\paragraph{Problem.}
Two identical parallel copper lines of length $\ell=3$~mm lie in SiO$_2$ above a ground plane. I model them as lossless quasi-TEM lines with assumed self and mutual inductances $L=400$~nH/m and $L_m=20$~nH/m, in two model stacks:

(a) homogeneous oxide of assumed relative permittivity $\varepsilon_r=4$;

(b) a thin oxide cover under air, with the same inductances and assumed capacitances $C=100$~pF/m and $C_m=3$~pF/m.

Here $C$ is the capacitance to ground plus the mutual capacitance $C_m$. In each stack all four ends are terminated in $Z=\sqrt{L/C}$. The lines start at rest. The wave $V(t)$ launched on line 1 at $x=0$ rises linearly from zero at $t=0$ to $V_0=1$~V at $t=t_r$, then stays constant. I want the peak noise at the near end ($x=0$) and far end ($x=\ell$) of line 2 for $t_r=25$~ps and $100$~ps.

\paragraph{Derivation.}
I define $k_L=L_m/L$, $k_C=C_m/C$, $v=1/\sqrt{LC}$ and the one-way delay $T=\ell/v$. I work to first order in the coupling, taking $k_L,k_C\ll1$ and $|k_C-k_L|T\ll t_r$. Line 1 then drives line 2 with its unperturbed wave $V_1=ZI_1=V(t-x/v)$. With currents counted along $+x$, the telegrapher equations of line 2 are
\begin{equation}
\begin{aligned}
\partial_xV_2&=-L\,\partial_tI_2-L_m\,\partial_tI_1,\\
\partial_xI_2&=-C\,\partial_tV_2+C_m\,\partial_tV_1 .
\end{aligned}
\end{equation}
The forward and backward waves $a_\pm=(V_2\pm ZI_2)/2$ separate them:
\begin{equation}
\Bigl(\partial_x\pm\frac1v\,\partial_t\Bigr)a_\pm=\frac{\pm k_C-k_L}{2v}\,\dot V(t-x/v),
\end{equation}
where $\dot V=dV/dt$. The terminations impose $a_+(0,t)=0$ and $a_-(\ell,t)=0$. Integrating along the characteristics, I get
\begin{equation}
\begin{aligned}
a_+&=\frac{k_C-k_L}{2}\,\frac{x}{v}\,\dot V(t-x/v),\\
a_-&=\frac{k_C+k_L}{4}\,\bigl[V(t-x/v)-V(t-2T+x/v)\bigr].
\end{aligned}
\end{equation}
The near-end noise $V_N=a_-(0,t)$ and far-end noise $V_F=a_+(\ell,t)$ are therefore
\begin{equation}
\begin{aligned}
V_N&=\frac{k_C+k_L}{4}\,\bigl[V(t)-V(t-2T)\bigr],\\
V_F&=\frac T2\,(k_C-k_L)\,\dot V(t-T).
\end{aligned}
\end{equation}
The bracket is the rise of the ramp within a window $2T$, and the ramp's slope is $V_0/t_r$, so the signed peaks are
\begin{equation}
\begin{aligned}
\hat V_N&=\frac{V_0}{4}\,(k_C+k_L)\min\Bigl(1,\frac{2T}{t_r}\Bigr),\\
\hat V_F&=\frac T2\,(k_C-k_L)\,\frac{V_0}{t_r}.
\end{aligned}
\end{equation}
Near-end noise saturates once $t_r\le2T$. Far-end noise is a rectangular pulse of duration $t_r$ starting at $t=T$.

\paragraph{Stack (a).}
In a homogeneous dielectric both TEM modes travel at $c/\sqrt{\varepsilon_r}$, with $c$ the vacuum speed of light, so
\begin{equation}
\begin{pmatrix}L&L_m\\L_m&L\end{pmatrix}
\begin{pmatrix}C&-C_m\\-C_m&C\end{pmatrix}
=\frac{\varepsilon_r}{c^2}\begin{pmatrix}1&0\\0&1\end{pmatrix}.
\end{equation}
The off-diagonal entry gives $L_mC=LC_m$. Hence $k_C=k_L=0.050$, and the far-end noise vanishes for both edges. The diagonal entry gives
\begin{equation}
C=\frac{\varepsilon_r}{c^2L(1-k_L^2)}=111.5~\mathrm{pF/m},
\end{equation}
so $Z=59.9~\Omega$ and $T=20.0$~ps. The fast edge is shorter than $2T=40.1$~ps and reaches saturation:
\begin{equation}
\hat V_N=\frac{1~\mathrm{V}}{4}\times0.10=25~\mathrm{mV}.
\end{equation}
For the slow edge I multiply by $2T/t_r=0.401$ and find $10.0$~mV.

\paragraph{Stack (b).}
Now $k_C=0.030$, $Z=63.2~\Omega$ and $T=19.0$~ps. The product $|k_C-k_L|T=0.379$~ps is small against both rise times, as I required. The fast edge again has $t_r<2T$, and
\begin{equation}
\begin{aligned}
\hat V_N&=\frac{1~\mathrm{V}}{4}\times0.080=20~\mathrm{mV},\\
\hat V_F&=\frac{19.0~\mathrm{ps}}{2}\times(-0.020)\times\frac{1~\mathrm{V}}{25~\mathrm{ps}}=-7.59~\mathrm{mV}.
\end{aligned}
\end{equation}
The slow edge gives $\hat V_N=7.59$~mV and $\hat V_F=-1.90$~mV. In this model the smaller $k_C$ of stack (b) lowers the near-end noise but undoes the far-end cancellation: with $k_L>k_C$, a rising edge produces a negative far-end pulse.

How much noise does a slower edge remove? I plot the signed peaks against $t_r$ for both stacks at fixed $\ell=3$~mm and $V_0=1$~V: the near-end noise stays at 25~mV in (a) and 20~mV in (b) until $t_r$ exceeds $2T$, and only then falls as $1/t_r$. The far-end noise is zero in (a), while in (b) its magnitude falls as $1/t_r$ over the whole range shown.

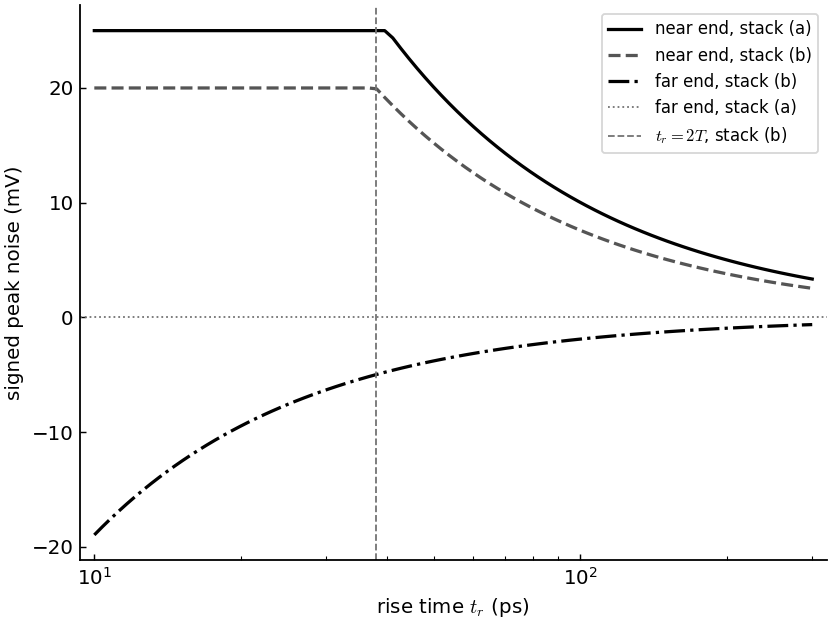

